# One-pole N/D amplitude: limits and scaling

## Premises and conventions

The page treats elastic s-wave scattering with wave number $k$ and $s=k^2$. The physical sheet is $\operatorname{Im}k>0$, and real $k>0$ is reached from above the cut. The amplitude, scattering length $a$ and effective range $r$ are defined by

$$f=\frac{1}{k\cot\delta-ik},\qquad k\cot\delta=-\frac1a+\frac{r}{2}k^2+\dots$$

Elastic unitarity then reads $\operatorname{Im}(1/f)=-k$ for $s>0$.

Write $f=N/D$, where $N$ carries the left-hand singularities and $D$ the right-hand cut. Since $N$ is real for $s>0$, unitarity gives $\operatorname{Im}D=-kN$. Three further premises fix the model:

- $D\to1$ at large $|s|$.
- $D$ has no poles on the physical sheet.
- The left-hand cut is a single pole at $s=-m^2$, with $m>0$ and $G>0$:

$$N=\frac{G}{s+m^2},\qquad D(s)=1-\frac1\pi\int_0^\infty\frac{\sqrt{s'}\,N(s')}{s'-s}\,ds'.$$

## The amplitude in closed form

Put $s'=q^2$ and split the integrand into partial fractions:

$$\frac{q^2}{(q^2+m^2)(q^2-k^2)}=\frac{1}{m^2+k^2}\left[\frac{m^2}{q^2+m^2}+\frac{k^2}{q^2-k^2}\right].$$

For $\operatorname{Im}k>0$ the two integrals over $0<q<\infty$ are $\int dq/(q^2+m^2)=\pi/(2m)$ and $\int dq/(q^2-k^2)=i\pi/(2k)$. With the prefactor $2G/\pi$ they add up to $G(m+ik)/(m^2+k^2)$, so

$$D=1-\frac{G}{m-ik}.$$

Division by $N$ gives $1/f=(k^2+m^2)/G-m-ik$, and therefore

$$k\cot\delta=\frac{k^2+m^2}{G}-m,\qquad r=\frac2G,\qquad \frac1a=m-\frac{m^2}{G}.$$

The effective-range series ends at $k^2$. With $\kappa=G-m$, which may have either sign, the same results read

$$f=-\frac{m+\kappa}{(m+ik)(\kappa+ik)},\qquad a=\frac1\kappa+\frac1m,\qquad r=\frac{2}{m+\kappa}.$$

The zero of $D$ lies at $k=i\kappa$. For $\kappa<0$ it is on the second sheet and describes a virtual state. For $\kappa>0$ it is on the physical sheet.

## The allowed range of the coupling

A physical-sheet pole counts as a bound state here if its residue in $s$ equals $-A^2$ with $A^2>0$, where $A$ is the amplitude of the tail $Ae^{-\kappa\rho}$ of the normalised radial function at distance $\rho$. Expanding $f$ about $k=i\kappa$ gives

$$A^2=\frac{2\kappa(m+\kappa)}{m-\kappa}=\frac{2\kappa G}{2m-G}.$$

This is positive for $m<G<2m$. For $G>2m$ the residue has the wrong sign and the pole is a ghost. The rest of the page takes $0<G<2m$, with a bound state for $m<G<2m$.

The residue $\lambda$ of the full amplitude at the left-hand pole leads to the same interval. Since $D=1-G/(2m)$ at $k=im$,

$$\lambda=\frac{2mG}{2m-G},\qquad G=\frac{2m\lambda}{2m+\lambda}.$$

All $\lambda>0$ map onto $0<G<2m$, and the bound state appears as $\lambda$ rises through $2m$.

## Dimensional analysis

The quantities $k$, $m$, $G$, $\kappa$ and $\lambda$ are inverse lengths, while $f$, $a$ and $r$ are lengths. One length can be scaled out. With $g=G/m$ and $x=k/m$,

$$mf=\frac{g}{(1+ix)(1-g-ix)},\qquad ma=\frac{g}{g-1},\qquad mr=\frac2g,\qquad \frac{\kappa}{m}=g-1.$$

The shape of the amplitude thus depends on $g$ alone. If $m$, $G$ and $k$ are all multiplied by $c$, then $f$, $a$ and $r$ are divided by $c$, cross sections by $c^2$, and energies $\hbar^2k^2/(2M)$ at fixed mass $M$ are multiplied by $c^2$.

## Limits in the coupling

The table gives the expansions to first correction at each end of the range and at threshold. The small quantities are $g$, $\epsilon=g-1$ and $\eta=2-g$. The entries for $\kappa/m$, and $2/g$ for $mr$, have no further terms.

| Regime | $ma$ | $mr$ | $\kappa/m$ |
|---|---|---|---|
| weak, $g\to0$ | $-g-g^2$ | $2/g$ | $-1+g$ |
| threshold, $g\to1$ | $1/\epsilon+1$ | $2-2\epsilon$ | $\epsilon$ |
| upper end, $g\to2$ | $2+\eta$ | $1+\eta/2$ | $1-\eta$ |

**Weak coupling.** Expanding $1/D$ in powers of $g$ gives

$$mf=\frac{g}{1+x^2}+\frac{g^2}{(1+x^2)(1-ix)}+O(g^3).$$

The ratio of successive terms is $g/(1-ix)$, whose modulus is largest at $x=0$. The series therefore converges at every real $k$ if $g<1$, which is the range without a bound state. The effective range diverges as $g\to0$, but the product $ra=2/(m\kappa)$ tends to $-2/m^2$. The momentum at which the $k^2$ term of $k\cot\delta$ overtakes the constant term then tends to $m$.

**Threshold.** As $\kappa\to0$, $|a|$ diverges and $r\to2/m$. The correction to $a=1/\kappa$ is the length $1/m$. On the bound side, $A^2=2\kappa(1+2\kappa/m+\dots)$.

**Upper end.** Here $A^2/m=4/\eta-6+2\eta$, so the tail amplitude diverges as the bound-state pole approaches the left-hand pole. The ratio of lengths obeys

$$\frac ar-2=\frac{(g-2)^2}{2(g-1)}.$$

Hence $a>2r$ on the bound side, with $a/r=2+\eta^2/2+\dots$ near the end.

**Crossover.** On the unbound side $|a|/r=g^2/[2(1-g)]$ grows with $g$. It reaches 1 at $g=\sqrt3-1$, or 0.732. Below this coupling the effective range is the longer length, and above it the scattering length is.

The limits at fixed $G$ follow from the same table. Large $m$ is weak coupling, with $a=-(G/m^2)(1+G/m+\dots)$ and $r$ unchanged. Lowering $m$ to $G$ reaches threshold, and $m\to G/2$ is the upper end.

## Limits in the momentum

For a particle scattered by a fixed centre, the s-wave cross section is

$$\sigma=4\pi|f|^2=\frac{4\pi(m+\kappa)^2}{(k^2+m^2)(k^2+\kappa^2)}.$$

**Low momentum**, $k\ll|\kappa|$ and $k\ll m$:

$$\sigma=4\pi a^2\left[1-k^2\left(\frac1{m^2}+\frac1{\kappa^2}\right)+\dots\right].$$

**Window**, $|\kappa|\ll k\ll m$:

$$\sigma=\frac{4\pi}{k^2}\left[1+\frac{2\kappa}{m}-\frac{\kappa^2}{k^2}-\frac{k^2}{m^2}+\dots\right].$$

**High momentum**, $k\gg m$ and $k\gg|\kappa|$:

$$\sigma=\frac{4\pi G^2}{k^4}\left[1-\frac{m^2+\kappa^2}{k^2}+\dots\right].$$

To locate the crossovers, keep the factor $(1+\kappa/m)^2$ in the window form, so that it reads $4\pi G^2/(m^2k^2)$. It meets the low-momentum plateau at $k=|\kappa|$ and the high-momentum form at $k=m$. The window closes as $|\kappa|\to m$, which happens at both ends of the coupling range. The plateau and the high-momentum form meet at $k=\sqrt{m|\kappa|}$.

This geometric mean has a second meaning. Since $k\cot\delta=(k^2-m\kappa)/G$, a system with a bound state has $\cot\delta=0$ at $k=\sqrt{m\kappa}$, and there $\sigma$ equals the unitarity bound $4\pi/k^2$. For $\kappa<0$, $k\cot\delta$ stays positive and the bound is not reached at any $k>0$.

## From $a$ and $r$ back to the poles

With $G=2/r$, the relation for $1/a$ is a quadratic equation for $m$. Its two roots are $m$ and $\kappa$ themselves, because $m+\kappa=2/r$ and $m\kappa=2/(ra)$. For $a>2r$ the condition $\kappa<m$ selects

$$m=\frac{1+\sqrt{1-2r/a}}{r},\qquad \kappa=\frac{1-\sqrt{1-2r/a}}{r}.$$

The opposite assignment would put $G$ above $2m$ and create the ghost. For $a<0$ the same formulas hold, and $m>0$ makes the choice. For $0<a<2r$ there is no real solution.

For $r\ll|a|$ the expansion is

$$\kappa=\frac1a+\frac{r}{2a^2}+\frac{r^2}{2a^3}+\dots$$

The zero-range estimate keeps the first term. Since $\kappa a=1+\kappa/m$, the binding energy is $(1+\kappa/m)^2$ times its zero-range value.

## Numbers: an electron at a neutral defect

The model system is a conduction electron in a doped semiconductor, scattered by a fixed neutral point defect. The band is taken as isotropic and parabolic, with an assumed effective mass $M$ of 0.3 electron masses. The one-pole amplitude is assumed to hold, with assumed lengths $a$ = 20 nm and $r$ = 2 nm. All results below belong to this model.

The inversion gives

- $G$ = 1 nm⁻¹, $m$ = 0.947 nm⁻¹ and $\kappa$ = 0.0528 nm⁻¹;
- $\lambda$ = 2.12 nm⁻¹, above the binding threshold $2m$ = 1.89 nm⁻¹;
- a bound level 0.354 meV below the band edge, against 0.317 meV from the zero-range estimate.

As kinetic energies, the crossovers at $k=\kappa$ and $k=m$ lie at 0.354 meV and 114 meV. The unitarity bound is reached between them, at 6.35 meV.

The crossovers are the points where the low-momentum plateau, the window form $4\pi G^2/(m^2k^2)$ and the high-momentum form $4\pi G^2/k^4$ meet. The figure joins these three forms at $k=\kappa$ and $k=m$ and compares them with the full $\sigma$ as a function of kinetic energy, for $a$ = 20 nm, $r$ = 2 nm and an effective mass of 0.3 electron masses. The full curve follows each form within its regime and rounds off the two corners, where it falls to about half the joined value.

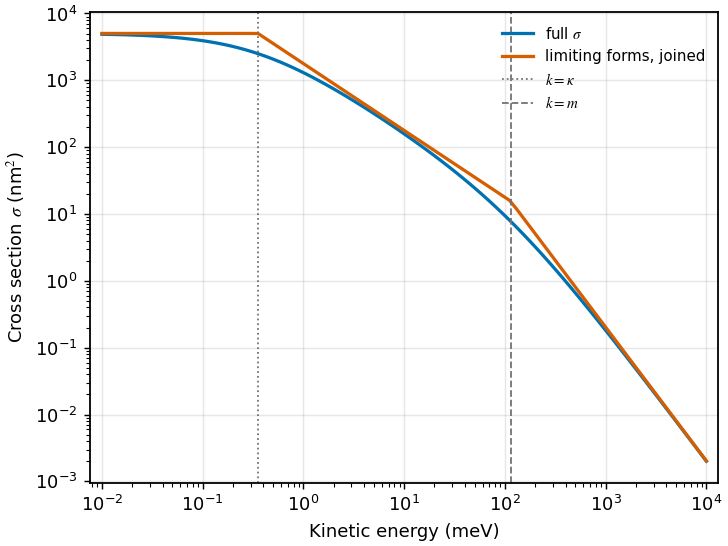

The next table evaluates $\sigma$ at one energy in each regime. "Leading" is the first term of the matching expansion, and "corrected" includes the terms in its bracket.

| Energy (meV) | Regime | Leading (nm²) | Corrected (nm²) | Full $\sigma$ (nm²) |
|---|---|---|---|---|
| 0.01 | low | 5030 | 4880 | 4890 |
| 10 | window | 160 | 158 | 158 |
| 1000 | high | 0.203 | 0.180 | 0.182 |

In all three rows the correction brings the value closer to the full result.

Now keep $r$ and $M$ fixed and vary the assumed scattering length. The last two columns compare $\hbar^2\kappa^2/(2M)$ with $\hbar^2/(2Ma^2)$.

| $a$ (nm) | State | $m$ (nm⁻¹) | $\kappa$ (nm⁻¹) | From $\kappa$ (meV) | From $a$ (meV) |
|---|---|---|---|---|---|
| −20 | virtual | 1.05 | −0.0477 | 0.289 | 0.317 |
| 20 | bound | 0.947 | 0.0528 | 0.354 | 0.317 |
| 10 | bound | 0.887 | 0.113 | 1.61 | 1.27 |
| 5 | bound | 0.724 | 0.276 | 9.70 | 5.08 |

The ratio of the last two columns is $(1+\kappa/m)^2$. It is below 1 for the virtual state and rises to 1.91 in the last row, where $a/r$ = 2.50 is closest to the lower limit of 2.